COLLECTION PROFILE ACROSS A VERTICAL GRAIN BOUNDARY

Problem

A model wafer of polycrystalline germanium at 300 K fills the half-space z > 0. The plane z = 0 is a junction that collects every minority carrier that reaches it. One grain boundary lies in the plane x = 0, at right angles to the junction. A laser beam of wavelength 1600 nm enters through the junction, travels along +z and is scanned along x. The power absorbed in the wafer is P = 2 µW.

The transport parameters are assumed values of the model:

minority-carrier diffusivity D = 50 cm²/s
bulk lifetime τ = 2 µs
recombination velocity of the boundary v = 2 × 10⁴ cm/s
absorption coefficient α = 200 1/cm

The fundamental gap of germanium is 0.66 eV at 300 K (compiled value, Wing 2021).

(a) Derive the probability φ(x,z) that a carrier generated at (x,z) is collected. Evaluate it at x = 50 µm, z = 50 µm.
(b) Find the induced current as a function of the beam position x.
(c) Find the area of the current dip, expressed as the width of a strip without any collection that would remove the same area.
(d) At a second boundary in the same wafer, the current with the beam on the boundary is a given fraction 0.75 of the current far from it. Find the recombination velocity of this boundary.

Premises and conventions

Transport is by diffusion without an electric field, and D and τ are uniform. Recombination is linear in the excess density n. The layers in front of z = 0 have no thickness, each absorbed photon generates one electron-hole pair, and the beam has no width in x unless a width is stated. The two boundaries are far enough apart to be treated separately.

The velocity v describes the whole boundary: it removes v n(0,z) carriers per unit area and time, supplied from both sides together. The density is continuous at x = 0, while its slope jumps:

D [∂n/∂x at 0⁺ − ∂n/∂x at 0⁻] = v n(0,z).   (1)

Two lengths follow from the parameters, the diffusion length L = √(Dτ) and the length 1/s, where s = v/(2D).

Solution of (a)

Step 1: an equation for the collection probability. Let g be the generation rate per volume, confined to a finite range of x and y and decaying with depth. The steady density obeys

D∇²n − n/τ + g = 0,   n = 0 at z = 0,   (2)

together with (1), and it vanishes far from the source. The collected rate is J = ∫ D (∂n/∂z) dx dy, taken at z = 0.

Now let φ be a bounded function that obeys

D∇²φ − φ/τ = 0,   φ = 1 at z = 0,   (3)

and the same jump condition (1). Multiply (2) by φ and (3) by n, then subtract:

D∇·(φ∇n − n∇φ) + gφ = 0.

Integrate this over the regions x < 0 and x > 0 and add. The junction contributes −J, because there φ = 1, n = 0 and the outward normal points along −z. The two faces of the grain boundary contribute the integral of −φvn + nvφ, which is zero. The distant surfaces contribute nothing. Hence

J = ∫ gφ dV.   (4)

For a source of unit rate at one point, J equals φ at that point. The function defined by (3) and (1) is therefore the collection probability.

Step 2: modes. The problem does not depend on y and is symmetric in x, so φ depends on |x| and z. The two slopes in (1) are equal and opposite, which gives

∂φ/∂x = sφ at x = 0⁺.   (5)

Without the boundary, the solution is exp(−z/L). Its sine representation for z > 0 is

exp(−z/L) = (2/π) ∫₀^∞ (k/m²) sin(kz) dk,   m = √(k² + 1/L²).   (6)

This follows from ∫₀^∞ exp(−z/L) sin(kz) dz = k/m².

The boundary subtracts a part that vanishes at z = 0 and decays away from x = 0. Each function exp(−m|x|) sin(kz) has these properties. It also solves (3) off the boundary, since m² − k² = 1/L². Write

φ = exp(−z/L) − (2/π) ∫₀^∞ B(k) exp(−m|x|) sin(kz) dk.

Step 3: amplitude. At x = 0⁺ the left side of (5) has the sine amplitude mB. By (6), the right side has the amplitude s(k/m² − B). Equating them gives

B = (k/m²) s/(s + m).

The collection probability is therefore

φ(x,z) = exp(−z/L) − (2/π) ∫₀^∞ (k/m²) [s/(s + m)] exp(−m|x|) sin(kz) dk.   (7)

For v = 0 the integral vanishes and the one-dimensional result remains. For v → ∞ the bracket tends to 1, and at x = 0 equation (6) gives φ = 0, as a perfectly absorbing plane requires.

Step 4: numbers. The lengths are

L = √(50 cm²/s × 2 µs) = 100 µm,
s = (2 × 10⁴ cm/s)/(2 × 50 cm²/s) = 200 1/cm.

With q = kL, μ = √(1 + q²) and σ = sL = vL/(2D), equation (7) becomes

φ = exp(−z/L) − (2/π) ∫₀^∞ (q/μ²) [σ/(σ + μ)] exp(−μ|x|/L) sin(qz/L) dq.

Here σ = 2. At the stated point the first term is 0.607 and the subtracted term is 0.100, both without unit. Thus

φ = 0.506.

Step 5: a check by a different route. Follow one carrier in time. Its diffusive motions along x and z are independent. Starting at depth z, it first reaches the junction at time t with the probability density

f(z,t) = z/√(4πDt³) × exp[−z²/(4Dt)].

It escapes bulk recombination up to t with probability exp(−t/τ). Let S(x,t) be its probability of escaping the grain boundary. This obeys ∂S/∂t = D ∂²S/∂x², with S = 1 at t = 0 for x ≠ 0 and ∂S/∂x = sS at x = 0⁺. The solution is

S = erf(X) + exp(s|x| + s²Dt) erfc(X + s√(Dt)),   X = |x|/√(4Dt).

The probability of collection is the integral over arrival times,

φ = ∫₀^∞ exp(−t/τ) f(z,t) S(x,t) dt.

This integral contains no sine transform. At the same point it gives 0.506, in agreement with (7).

Solution of (b)

Step 1: pair generation. The photon energy is

hc/λ = 0.775 eV,

which exceeds the fundamental gap. With one pair per absorbed photon, the current that full collection would give is

I₁ = eP/(hc/λ) = 2.58 µA,

where e is the elementary charge.

Step 2: average over depth. By the Beer–Lambert law, the normalised distribution of absorption depths is α exp(−αz). Equation (4) then gives the collected fraction η(x) = ∫₀^∞ α exp(−αz) φ(x,z) dz. The two integrals needed are

∫₀^∞ α exp(−αz) exp(−z/L) dz = αL/(1 + αL),
∫₀^∞ α exp(−αz) sin(kz) dz = αk/(α² + k²).

With a = αL, the result is

η(x) = a/(1 + a) − (2a/π) ∫₀^∞ q²/[μ²(q² + a²)] × [σ/(σ + μ)] exp(−μ|x|/L) dq.   (8)

The induced current is I(x) = I₁η(x).

Step 3: numbers. Here a = 200 1/cm × 100 µm = 2. Far from the boundary the collected fraction is η∞ = a/(1 + a) = 0.667, and the current is I∞ = 1.72 µA. Numerical integration of (8) gives the profile:

|x| (µm)  |  η  |  I (µA)
0  |  0.433  |  1.12
20  |  0.534  |  1.38
50  |  0.598  |  1.54
100  |  0.639  |  1.65
200  |  0.661  |  1.71

The contrast, defined as C(x) = 1 − I(x)/I∞, is 35.0 percent on the boundary.

Step 4: check of the slope. Averaging condition (5) over depth gives dη/dx = sη at x = 0⁺. Differentiating (8) at that point gives

L dη/dx = (2a/π) ∫₀^∞ q²/[μ(q² + a²)] × [σ/(σ + μ)] dq = 0.866.

The product ση(0) is 0.866, as the condition requires. The profile thus has a cusp at the boundary, with slopes of equal size and opposite sign on its two sides.

The larger the recombination velocity, the lower the current on the boundary and the steeper its initial rise towards I∞. The curves show I(x) on one side of the boundary for v = 2 × 10⁴ cm/s and for values ten times smaller and ten times larger, with D = 50 cm²/s, τ = 2 µs, α = 200 1/cm, λ = 1600 nm and P = 2 µW held fixed. The other side is the mirror image, so the finite slope at |x| = 0 is one half of the cusp.

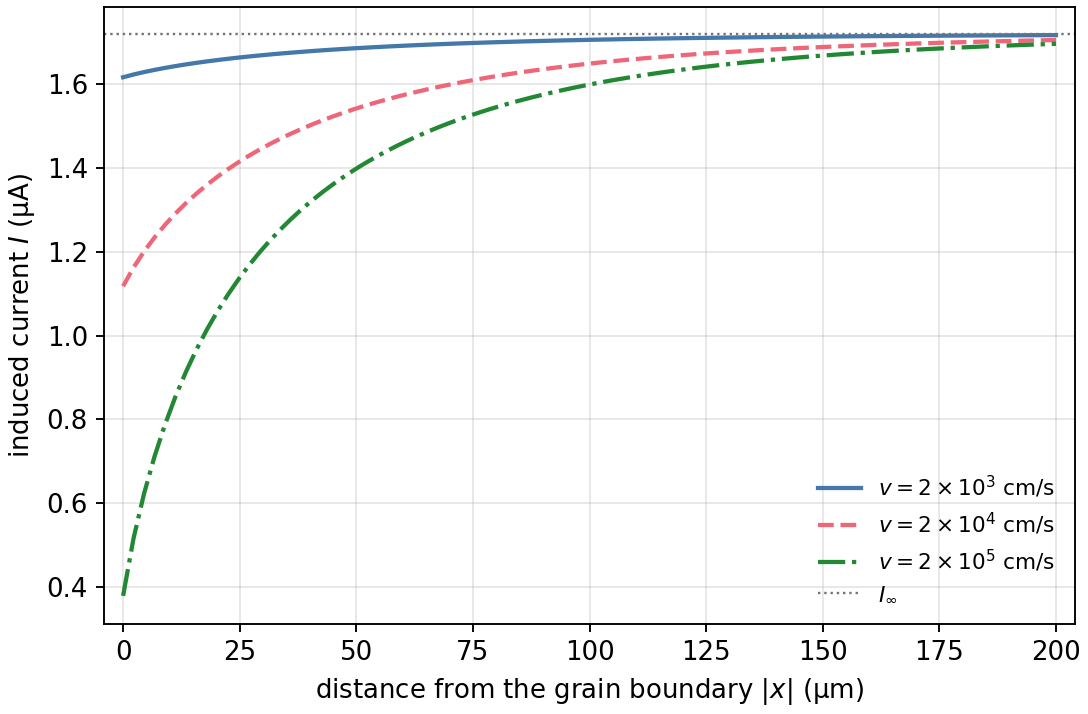

Solution of (c)

The contrast follows from (8) on division by η∞:

C(x) = [2(1 + a)/π] ∫₀^∞ q²/[μ²(q² + a²)] × [σ/(σ + μ)] exp(−μ|x|/L) dq.   (9)

A strip of width W without collection, in a wafer with current I∞ elsewhere, would remove the area I∞W from the scan. The equivalent width is therefore W = ∫ C(x) dx over all x. Since the integral of exp(−μ|x|/L) over x is 2L/μ,

W = [4(1 + a)L/π] ∫₀^∞ q²/[μ³(q² + a²)] × [σ/(σ + μ)] dq.

The factor L carries the unit of length. The numbers give

W = 31.3 µm,

and the missing area is I∞W = 53.8 µA µm.

This area also holds for a beam of finite width. Let the beam have a lateral intensity profile b(x′) that integrates to 1 and keeps its shape with depth and during the scan. Because the response is linear, the measured contrast is the convolution of C with b. The integral of a convolution is the product of the two integrals, W × 1. A wider beam changes the shape of the dip but leaves its area unchanged.

Solution of (d)

Step 1: the equation for the unknown. The second boundary has its own value σ₂, while a is unchanged. Its contrast at x = 0 is 1 − 0.75 = 0.250. Substituting q = tan θ in (9) at x = 0 gives an integral over a finite interval:

C(0) = [2(1 + a)/π] ∫₀^(π/2) sin²θ/(sin²θ + a² cos²θ) × σ₂ cos θ/(1 + σ₂ cos θ) dθ.   (10)

Step 2: one solution. The last factor increases with σ₂ at every θ between 0 and π/2, since its derivative is cos θ/(1 + σ₂ cos θ)² > 0. The other factors are positive, so C(0) increases with σ₂. It starts at 0 for σ₂ = 0 and tends to 1 for σ₂ → ∞, because

∫₀^∞ q²/[(1 + q²)(q² + a²)] dq = π/[2(1 + a)].

Each contrast between 0 and 1 therefore belongs to one value of σ₂.

Step 3: numbers. The numerical root of (10) is σ₂ = 1.16. From σ₂ = v₂L/(2D),

v₂ = 2Dσ₂/L = 2 × 50 cm²/s × 1.16/(100 µm) = 1.16 × 10⁴ cm/s.

This is below the value v = 2 × 10⁴ cm/s of the first boundary, in line with the smaller contrast. Inserting σ₂ in (9) at x = 0 returns the current ratio 0.750.

Results

(a) The collection probability is equation (7); at the stated point φ = 0.506.
(b) The current is I₁η(x) with η from (8). It falls from 1.72 µA far from the boundary to 1.12 µA on it.
(c) The equivalent width of the dip is 31.3 µm.
(d) The second boundary has v₂ = 1.16 × 10⁴ cm/s.

All four numerical results belong to the model with the assumed D and τ; those of (b) to (d) also rest on the assumed α, and those of (a) to (c) on the assumed v.